\section*{How does the moving-boundary correction to the parabolic constant respond to the oxidation conditions?}

\subsection*{Question}

I am modelling the growth of SiO$_2$ on silicon in dry O$_2$ at 1 atm and 1000\,$^\circ$C. In my model the interface reaction is instantaneous, and the concentration of dissolved O$_2$ just inside the outer oxide surface is fixed at $C^*$. If I take the O$_2$ flux to be uniform through an oxide of thickness $x$, I get $x^2=B_{\rm qs}t$ with $B_{\rm qs}=2DC^*/N_1$. Here $D$ is the diffusivity of O$_2$ in the oxide and $N_1$ is the number of oxidant molecules built into unit volume of oxide.

But the interface recedes while the O$_2$ diffuses towards it, so the flux cannot be quite uniform. How does this alter $B$? And what happens to $B$, and to the correction, if I change one thing at a time?

\begin{itemize}
\item[(a)] The oxidation time is made four times longer.
\item[(b)] The O$_2$ pressure is raised from 1 atm to 10 atm.
\item[(c)] The temperature is raised to 1100\,$^\circ$C, and $D$ alone responds.
\item[(d)] The oxidant molecule delivers one oxygen atom instead of two, with $C^*$ and $D$ unchanged.
\item[(e)] $C^*$ alone is raised until $C^*/N_1$ reaches 0.3.
\end{itemize}

I would like to see the sign and size predicted by argument before any equation is solved numerically.

\subsection*{Answer}

The correction lowers $B$. Its relative size is one third of $\varepsilon=C^*/N_1$ to first order, so it responds to $C^*$ and $N_1$ but not to $D$ or to time.

\subsubsection*{The model}

Measure $y$ from the outer oxide surface, in a frame fixed to the oxide. New oxide forms at the silicon interface $y=x(t)$, and the oxide already present is pushed outward as a rigid layer. With constant $D$ and $x(0)=0$, the concentration $C(y,t)$ obeys
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial y^2},\qquad C(0,t)=C^*,\qquad C(x,t)=0,
\label{eq:model}
\end{equation}
and the O$_2$ arriving at the interface is built into new oxide:
\begin{equation}
-D\left.\frac{\partial C}{\partial y}\right|_{y=x}=N_1\frac{dx}{dt}.
\label{eq:stefan}
\end{equation}

\subsubsection*{Reasoning: where the one third comes from}

Multiply the diffusion equation by $y$ and integrate from 0 to $x$. Since $C(x,t)=0$, the moving upper limit adds nothing to the time derivative on the left. Integration by parts on the right gives
\begin{equation}
\frac{d}{dt}\int_0^x yC\,dy
= D\,x\left.\frac{\partial C}{\partial y}\right|_{y=x}+DC^*
= -N_1x\frac{dx}{dt}+DC^* .
\end{equation}
Integration over time from $x=0$ yields
\begin{equation}
\frac{N_1x^2}{2}+\int_0^x yC\,dy=DC^*t .
\label{eq:moment}
\end{equation}

The uniform-flux model keeps the first term on the left and drops the second. The second term is the dissolved O$_2$ that fills the growing oxide, weighted by its depth. It is positive, so $x^2$ is smaller than $2D\varepsilon t$. That settles the sign: the moving boundary lowers $B$.

For the size, insert the straight profile $C=C^*(1-y/x)$ into the storage term. The integral becomes $C^*x^2/6$, and
\begin{equation}
x^2\simeq\frac{2D\varepsilon}{1+\varepsilon/3}\,t .
\label{eq:estimate}
\end{equation}
To first order the relative loss in $B$ is therefore $\varepsilon/3$. The full solution below confirms this coefficient.

\subsubsection*{Reasoning: the five changes}

Let a prime mark the changed state. The uniform-flux model predicts that $B$ changes by the factor $\rho=D'\varepsilon'/(D\varepsilon)$. The moving boundary makes the actual factor $B'/B=\rho(1+\eta)$, and the loss $\varepsilon/3$ in each state gives, to first order,
\begin{equation}
\eta\simeq-\frac{\varepsilon'-\varepsilon}{3}.
\label{eq:eta}
\end{equation}

\textbf{(a) Longer time.} With $C$ measured in units of $C^*$, equations~\eqref{eq:model} and \eqref{eq:stefan} contain only $D$ and the dimensionless ratio $\varepsilon$, which form no fixed length. With $x(0)=0$, the one length available is $\sqrt{Dt}$, so $x\propto\sqrt t$ with the correction included. Four times the time gives twice the thickness. $B$ and its relative correction stay the same.

\textbf{(b) Higher pressure.} Let O$_2$ dissolve as dilute molecules, so that Henry's law gives $C^*\propto p$, and let $D$ be independent of $p$. Then $\varepsilon$ grows by the pressure factor $r$, and so does the relative loss. $B$ rises, but by slightly less than $r$: equation~\eqref{eq:eta} gives $\eta\simeq-(r-1)\varepsilon/3$.

\textbf{(c) Higher temperature.} With $C^*$ and $N_1$ held fixed, $\varepsilon$ does not move. In equations~\eqref{eq:model} and \eqref{eq:stefan}, $D$ can be absorbed into the time variable $Dt$. A larger $D$ runs the same growth faster, so $B$ rises by the factor $D'/D$ and $\eta=0$.

\textbf{(d) One oxygen atom per molecule.} Unit volume of oxide now takes up twice as many molecules, so $N_1$ doubles and $\varepsilon$ halves. $B$ falls to about half. The relative loss halves too, so $B$ ends slightly above half its former value, with $\eta\simeq+\varepsilon/6$.

\textbf{(e) Much larger $C^*$.} $B$ rises steeply, but equation~\eqref{eq:eta} puts it below proportionality by a fraction 0.100. At this $\varepsilon'$ the first-order estimate needs a check against the full solution.

\subsubsection*{Calculation: the full solution}

The profile
\begin{equation}
C=C^*\left[1-\frac{\operatorname{erf}\!\big(y/2\sqrt{Dt}\big)}{\operatorname{erf}q}\right],
\qquad x=2q\sqrt{Dt},
\end{equation}
satisfies equation~\eqref{eq:model} for constant $q$. Its gradient at the interface, put into equation~\eqref{eq:stefan}, fixes $q$:
\begin{equation}
\sqrt{\pi}\,q\,e^{q^2}\operatorname{erf}q=\varepsilon,\qquad B=4Dq^2 .
\label{eq:q}
\end{equation}

To expand this, set $g(q)=\sqrt\pi\,e^{q^2}\operatorname{erf}q$. It obeys $g'=2qg+2$ with $g(0)=0$, which determines its power series term by term. With $u=2q^2$, so that $B=2Du$, equation~\eqref{eq:q} becomes
\begin{equation}
\varepsilon=u\left(1+\frac{u}{3}+\frac{u^2}{15}+\dots+\frac{u^n}{(2n+1)!!}+\dots\right).
\label{eq:series}
\end{equation}
All coefficients are positive. Hence $u$ increases with $\varepsilon$, while $u/\varepsilon$, the inverse of the bracket, decreases. At fixed $D$, raising $\varepsilon$ therefore raises $B$ less than proportionally for every $\varepsilon>0$. This confirms the signs in (b), (d) and (e) without a small-$\varepsilon$ assumption.

Inverting the series gives
\begin{equation}
B=2D\varepsilon\left[1-\frac{\varepsilon}{3}+\frac{7\varepsilon^2}{45}+O(\varepsilon^3)\right].
\label{eq:B}
\end{equation}
The first-order term agrees with equation~\eqref{eq:estimate}.

\subsubsection*{Calculation: the starting point}

For the model oxide at 1 atm and 1000\,$^\circ$C, I assume $C^*=$ 5 × 10¹⁶ cm$^{-3}$, $N_1=$ 2.2 × 10²² cm$^{-3}$ and $D=$ 7 × 10⁻⁹ cm$^2$/s. All numerical results below belong to this model. They give
\begin{itemize}
\item $\varepsilon=$ 2.27 × 10⁻⁶;
\item a relative loss in $B$ of 7.58 × 10⁻⁷;
\item $B=$ 3.18 nm$^2$/s.
\end{itemize}

After 3600 s the oxide is 107 nm thick. Because $x\propto\sqrt B$, the relative loss in thickness is $\varepsilon/6$ to first order, which amounts to 4.05 × 10⁻⁵ nm.

To obtain the loss directly, I write $u=\varepsilon(1-\varepsilon w)$ and solve equation~\eqref{eq:q} for $w$. The relative loss is then $\varepsilon w$, and the root at the starting point is $w=$ 0.3333, in agreement with one third.

\subsubsection*{Calculation: the five changes}

\textbf{(a)} Equation~\eqref{eq:q} contains no time. The thickness goes from 107 nm to 214 nm when the time is multiplied by four, and $B$ is unchanged.

\textbf{(b)} With $r=$ 10, the root of equation~\eqref{eq:q} gives $B'/B=$ 9.999932. The relative loss has grown to 7.58 × 10⁻⁶.

\textbf{(c)} I assume an Arrhenius law for $D$ with an activation energy $E_a$ of 1.2 eV. With absolute temperatures $T$ and $T'$,
\begin{equation}
\frac{B'}{B}=\frac{D'}{D}=\exp\!\left[\frac{E_a}{k_{\rm B}}\left(\frac1T-\frac1{T'}\right)\right],
\end{equation}
which equals 2.22. The thickness at equal time rises by the square root of this, a factor of 1.49. The relative loss in $B$ remains 7.58 × 10⁻⁷.

\textbf{(d)} With $\varepsilon'=\varepsilon/2$, the root gives $B'/B=$ 0.50000019. The excess over one half comes from the smaller loss in the changed state.

\textbf{(e)} For $\varepsilon'=$ 0.3, equation~\eqref{eq:q} gives $u'=$ 0.2736, hence $B'/(2D\varepsilon')=$ 0.9121. The bracket in equation~\eqref{eq:B} gives 0.9000 when cut after the first-order term and 0.9140 when the second-order term is kept. The first-order formula thus exaggerates the loss here, and the positive second-order term removes most of the difference.

The full solution runs between the first-order and second-order formulas, and both drift away from it as $\varepsilon$ grows. Plotted is $B/(2D\varepsilon)$, the ratio of $B$ to its uniform-flux value, which depends on $\varepsilon$ alone and so holds for any fixed $D$. The vertical line marks $\varepsilon'=$ 0.3 of change (e).

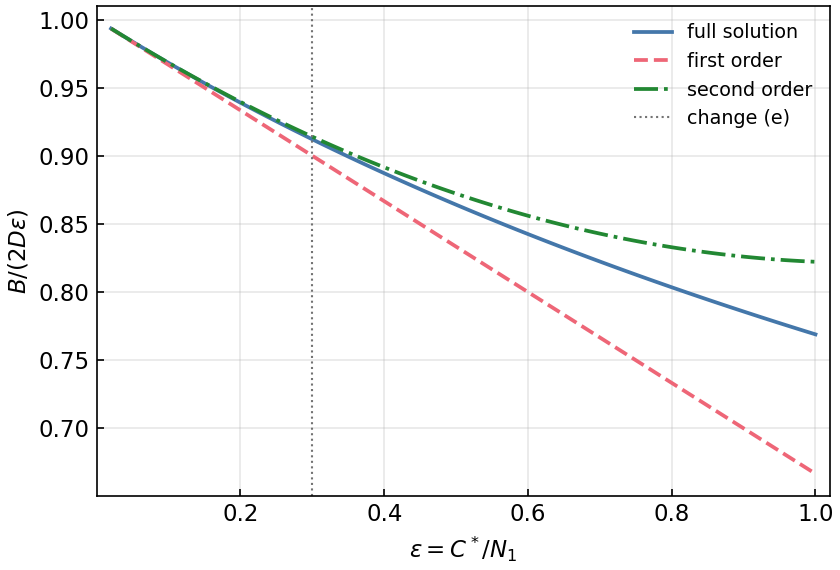

The table collects the departures from the uniform-flux prediction. ``Below'' means $\eta<0$ and ``above'' means $\eta>0$.

\begin{center}
\begin{tabular}{llllll}
\hline
Change & $\varepsilon'$ & $\rho$ & $|\eta|$, first order & $|\eta|$, full solution & $B'/B$ against $\rho$\\
\hline
(a) time & 2.27 × 10⁻⁶ & 1 & 0 & 0 & equal\\
(b) pressure & 2.27 × 10⁻⁵ & 10 & 6.82 × 10⁻⁶ & 6.82 × 10⁻⁶ & below\\
(c) temperature & 2.27 × 10⁻⁶ & 2.22 & 0 & 0 & equal\\
(d) $N_1$ doubled & 1.14 × 10⁻⁶ & 1/2 & 3.79 × 10⁻⁷ & 3.79 × 10⁻⁷ & above\\
(e) $C^*$ raised & 0.3 & 1.32 × 10⁵ & 0.100 & 0.0879 & below\\
\hline
\end{tabular}
\end{center}

So a change in $D$ rescales $B$ and leaves the fractional correction alone, whereas a change in $C^*/N_1$ alters both. In this model, going from 1 atm to 10 atm multiplies $B$ by nearly the full pressure ratio, with a fractional shortfall of 6.82 × 10⁻⁶.